# When the polarisation answers back: charge on a tilted domain wall

## 1. The condition, and the charge of a tilted wall

Let a flat wall separate domain 1, with polarisation $\mathbf P_1$, from domain 2, with polarisation $\mathbf P_2$. The unit normal $\mathbf n$ points from domain 1 to domain 2. SI units are used, and permittivities written $\varepsilon$ are relative ones.

The bound charge density is $\rho_b=-\nabla\cdot\mathbf P$. Integrate it over a thin pillbox that encloses the whole thickness of the wall. The flux of $\mathbf P$ out of the box, per area, is $(\mathbf P_2-\mathbf P_1)\cdot\mathbf n$, so the bound charge per area is

$$\sigma_b=(\mathbf P_1-\mathbf P_2)\cdot\mathbf n .$$

The profile of $\mathbf P$ inside the wall drops out, because the integral depends on the end values alone. The wall is neutral when $\sigma_b=0$, which means that the wall plane contains the vector $\mathbf P_1-\mathbf P_2$.

**Pause and predict.** Elastic compatibility also restricts the wall plane. How many of the compatible planes between two domains will be neutral?

Take small spontaneous strains that are axially symmetric about the polarisation, and polarisations of equal magnitude. A vector $\mathbf v$ in the wall must be stretched equally by both domains. With $\mathbf p_1,\mathbf p_2$ along the two polarisations and equal in length, this requires

$$(\mathbf p_1\cdot\mathbf v)^2-(\mathbf p_2\cdot\mathbf v)^2=\big[(\mathbf p_1-\mathbf p_2)\cdot\mathbf v\big]\big[(\mathbf p_1+\mathbf p_2)\cdot\mathbf v\big]=0 .$$

For domains that are neither parallel nor antiparallel there are two compatible planes, with normals along $\mathbf p_1-\mathbf p_2$ and $\mathbf p_1+\mathbf p_2$. The second is neutral, since $(\mathbf p_1-\mathbf p_2)\cdot(\mathbf p_1+\mathbf p_2)=0$. The first is charged. So the answer is one of two.

In pseudocubic axes, for tetragonal domains (first row) and rhombohedral domains (other rows):

| Angle between polarisations | $\mathbf p_1$ | $\mathbf p_2$ | Neutral plane |
|---|---|---|---|
| 90° | $[100]$ | $[010]$ | $(110)$ |
| 71° | $[111]$ | $[11\bar1]$ | $(110)$ |
| 109° | $[111]$ | $[1\bar1\bar1]$ | $(100)$ |

In each row $\mathbf P_1\cdot\mathbf n=\mathbf P_2\cdot\mathbf n\neq0$, so the polarisations meet head to tail.

For antiparallel domains, at 180°, $\mathbf p_1+\mathbf p_2=0$ and the compatibility condition holds for every $\mathbf v$. The spontaneous strain therefore allows any tilt, and the tilt decides the charge. Let $\mathbf c$ be the polar axis, with $\mathbf P_1=P_s\mathbf c$ and $\mathbf P_2=-P_s\mathbf c$, and let $\theta$ be the angle between $\mathbf c$ and the wall plane, so that $\mathbf c\cdot\mathbf n=\sin\theta$. Then

$$\sigma_0=2P_s\sin\theta .$$

For $\theta>0$ both polarisations point at the wall, and the charge is positive.

## 2. Find the assumption

**Pause and predict.** One step above used more than Gauss's law and geometry. Which one?

It is the step that inserted $\pm P_s\mathbf c$ for the polarisations. These are the values in zero field. A charged wall produces a field, and the field changes the polarisation on both sides. The formula for $\sigma_0$ thus assumes a *rigid* polarisation.

Drop that assumption and let each domain respond linearly:

$$\mathbf P_{1,2}=\pm P_s\mathbf c+\varepsilon_0(\boldsymbol\varepsilon-1)\mathbf E_{1,2}.$$

The tensor $\boldsymbol\varepsilon$ has the value $\varepsilon_c$ along $\mathbf c$ and $\varepsilon_a$ across it. It is the same in both domains, because reversing the polar axis leaves a symmetric second-rank tensor of this form unchanged.

The other premises are kept simple: the wall is flat and unbounded, there are no free charges, no field is applied, the normal displacement is zero, and piezoelectric coupling is left out.

## 3. A tempting first correction

A natural plan is to compute the field of $\sigma_0$, let the crystal respond once, and add the induced charge.

**Pause and predict.** Will one pass give a slightly smaller charge?

The sheet $\sigma_0$, taken alone, makes a field $\sigma_0/(2\varepsilon_0)$ pointing away from the wall on either side. Define the permittivity along the normal,

$$\varepsilon_n=\mathbf n\cdot\boldsymbol\varepsilon\,\mathbf n=\varepsilon_a\cos^2\theta+\varepsilon_c\sin^2\theta,\qquad \chi_n=\varepsilon_n-1 .$$

The induced normal polarisation is $-\chi_n\sigma_0/2$ in domain 1 and $+\chi_n\sigma_0/2$ in domain 2. By the rule of Section 1 the induced charge is $-\chi_n\sigma_0$, and one pass gives

$$\sigma^{(1)}=\sigma_0(1-\chi_n).$$

For $\chi_n>1$ this has the wrong sign: a response to a positive charge would have made the charge negative. Further passes build the series $1-\chi_n+\chi_n^2-\dots$, which converges to $1/(1+\chi_n)$ for $\chi_n<1$ and diverges for $\chi_n\ge1$. The induced charge has to be driven by the final field, which already contains it.

## 4. The self-consistent correction

**Pause and predict.** Replace the driving charge $\sigma_0$ by the unknown final charge $\sigma$. What equation results?

The same steps give

$$\sigma=\sigma_0-\chi_n\sigma ,$$

and therefore

$$\boxed{\;\sigma=\frac{2P_s\sin\theta}{\varepsilon_n},\qquad \frac{\sigma-\sigma_0}{\sigma_0}=-\Big(1-\frac1{\varepsilon_n}\Big)\;}$$

This is the self-consistent correction of linear response. The field on either side has the magnitude

$$E=\frac{\sigma}{2\varepsilon_0}=\frac{P_s\sin\theta}{\varepsilon_0\varepsilon_n}$$

and points away from the wall for $\theta>0$.

Check it with the displacement. In domain 1 the normal field is $-E$, so $D_n=-\varepsilon_0\varepsilon_nE+P_s\sin\theta=0$, as the premises demand. In domain 2 both terms change sign and $D_n$ is again zero.

To first order in the tilt, $\varepsilon_n$ may be replaced by $\varepsilon_a$, since the two differ by $(\varepsilon_a-\varepsilon_c)\sin^2\theta$. Then $\sigma\approx2P_s\theta/\varepsilon_a$, with $\theta$ in radians. The permittivity across the polar axis governs a slightly tilted wall.

## 5. What the polarisation does

**Pause and predict.** The charge has dropped by the factor $\varepsilon_n$. Has the polarisation mainly become shorter, or has it turned?

Let $\mathbf t$ be the unit vector in the wall that makes the angle $\theta$ with $\mathbf c$. The component of $\mathbf P_1$ along the normal is half the final charge:

$$\mathbf P_1\cdot\mathbf n=\frac{P_s\sin\theta}{\varepsilon_n}.$$

Along $\mathbf t$, the off-diagonal element $\mathbf t\cdot\boldsymbol\varepsilon\,\mathbf n=(\varepsilon_c-\varepsilon_a)\sin\theta\cos\theta$ contributes:

$$\mathbf P_1\cdot\mathbf t=P_s\cos\theta\left[1+\frac{(\varepsilon_a-\varepsilon_c)\sin^2\theta}{\varepsilon_n}\right]=P_s\cos\theta\,\frac{\varepsilon_a}{\varepsilon_n}.$$

Divide the two. The angle $\theta'$ that remains between the polarisation and the wall obeys

$$\tan\theta'=\frac{\tan\theta}{\varepsilon_a}.$$

The value $\varepsilon_c$ has cancelled. For large $\varepsilon_a$ and small tilt, the polarisation turns by nearly the whole angle $\theta$ and comes to lie almost in the wall. Domain 2 does the same with the opposite polarisation.

## 6. Size for a LiNbO₃-type wall at small tilt

Represent the LiNbO₃ wall by a model uniaxial ferroelectric with assumed parameters: $P_s$ = 0.7 C/m², $\varepsilon_a$ = 80 and $\varepsilon_c$ = 30. The values below belong to this model.

**Pause and predict.** Between 1° and 5°, is the correction a small fraction of $\sigma_0$, and does it grow with the tilt?

| Tilt | Rigid $\sigma_0$ (mC/m²) | Final $\sigma$ (mC/m²) | Charge removed (% of $\sigma_0$) | Field $E$ (MV/m) | Remaining angle $\theta'$ |
|---|---|---|---|---|---|
| 1° | 24.4 | 0.305 | 98.7 | 17.3 | 0.0125° |
| 3° | 73.3 | 0.917 | 98.7 | 51.8 | 0.0375° |
| 5° | 122 | 1.53 | 98.7 | 86.5 | 0.0627° |

The correction removes more than nine tenths of the rigid charge. As a fraction it is the same at both ends of the range to within one part in a thousand. In absolute terms it grows with the tilt, as $\sigma_0$ does.

The bound charge per area, rigid and self-consistent, is plotted on a logarithmic scale against the tilt, continued up to 90° within the linear model, with $P_s$ = 0.7 C/m², $\varepsilon_a$ = 80 and $\varepsilon_c$ = 30 held fixed. The vertical gap between the curves is the factor $\varepsilon_n$: it stays close to $\varepsilon_a$ at small tilt and narrows to $\varepsilon_c$ when the wall stands perpendicular to the polar axis.

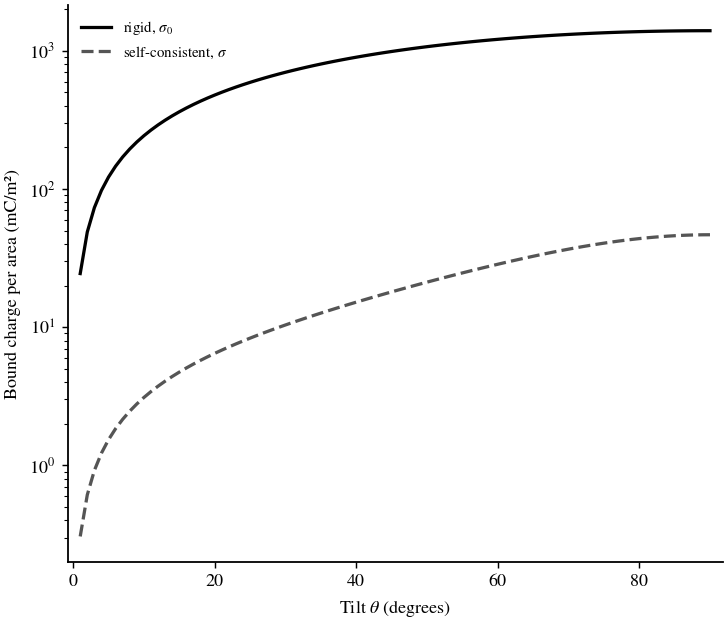

The failed estimate of Section 3 can now be given a size. At 5° one pass would have returned a charge of the wrong sign, 77.6 times as large as $\sigma_0$.

At the same tilt the polarisation turns by 4.94° out of the 5° available.

## 7. What survives

**Pause and predict.** Does the response shift the neutral orientation of the wall?

It does not. Since $\varepsilon_n$ is positive and finite, $\sigma=0$ requires $\sigma_0=0$, hence $\sin\theta=0$. The neutral planes in the table of Section 1 also survive. When $\mathbf P_1\cdot\mathbf n=\mathbf P_2\cdot\mathbf n$ for the spontaneous values, zero field on both sides satisfies the continuity of $D_n$, and no response is called up.

The rigid formula also keeps a second meaning. Put a free charge $\sigma_f$ per area on the wall, with equal and opposite fields on its two sides. The normal displacement now jumps by $\sigma_f$:

$$2\varepsilon_0\varepsilon_nE-2P_s\sin\theta=\sigma_f .$$

The total charge, free and bound together, is

$$\sigma_{\rm tot}=2\varepsilon_0E=\frac{\sigma_0+\sigma_f}{\varepsilon_n}.$$

It vanishes for $\sigma_f=-\sigma_0$. The free charge needed to remove the field is thus set by the full rigid value and not by the reduced one. In the model this amounts to 0.153 elementary charges per nm² at 1° and 0.762 per nm² at 5°.

**Try it yourself.** Free charge supplies half of the full compensation at 5°. What field remains?

*Answer.* With $\sigma_f=-\sigma_0/2$ the total charge is $\sigma_0/(2\varepsilon_n)$. The field is half the value in the last row of the table, 43.3 MV/m.